# Size correction for charged defects in flakes

Hi Leilani,

You can leave out the size correction for your flakes of radius 100 Å and up, for defects no further than half a radius from the centre. That is given that you want the charging energies to within 10 meV, measured from the vacuum level. For smaller flakes, check the figure first.

The correction exists because a charge polarises the material around it, which lowers its energy. A flake has less material to polarise than an endless sheet, so part of that lowering is missing. Panel (b) shows the missing part for one elementary charge at the centre.

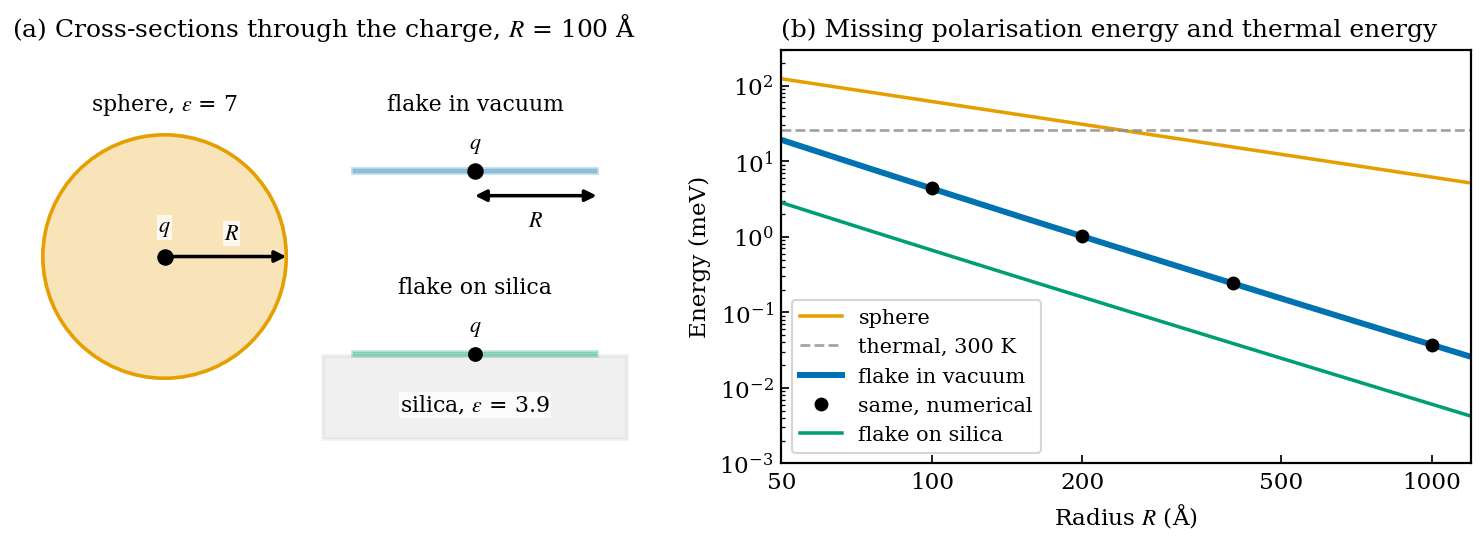

Follow the $10^1$ meV level across to the thick blue line, then drop to the radius axis. That radius is the limit for a defect at the exact centre of a flake in vacuum; the step up to 100 Å leaves room for off-centre ones. The teal line, for a flake on silica, stays below 10 meV over the whole range drawn, so supported flakes pass even at 50 Å.

Don't carry this verdict over to your spherical particles. Orange is still above 10 meV at 500 Å, and below the radius where it meets the dashed line, the correction is larger than the thermal energy at room temperature.

The slopes show why shape matters so much. From 100 to 1000 Å, orange falls by one decade and blue by about two. Far from the charge, the field $E$ falls as $1/r^2$, so the energy stored per unit of missing material goes as $E^2 \propto 1/r^4$. Adding this up over everything beyond the radius $R$ gives

- sphere, missing a volume: $\int_R^\infty r^{-4}\,r^2\,dr \propto 1/R$
- flake, missing an area: $\int_R^\infty r^{-4}\,r\,dr \propto 1/R^2$

The same $E^2$ explains the silica result. With vacuum above and silica below, the distant field is divided by the average permittivity, $(1+3.9)/2 = 2.45$. The energy therefore drops by about $2.45^2 \approx 6$, which is roughly the gap between blue and teal at any radius.

Three conditions apply:

- **Position.** Half a radius from the centre, the correction is nearly twice the plotted value: about 8 meV for a 100 Å flake in vacuum. It keeps climbing towards the edge, so defects further out need their own estimate, even in larger flakes.
- **Material.** The flake is modelled as a polarisable sheet of zero thickness, with a screening length of 10 Å, a rough value for hexagonal boron nitride. The correction grows in proportion to that length, or a little faster.
- **Reference level.** If you switch to energies measured from a band edge, the electron or hole in the band has size shifts of its own, at least as large as this one at 100 Å. Then the decision has to be made again.

Best,
Tomasz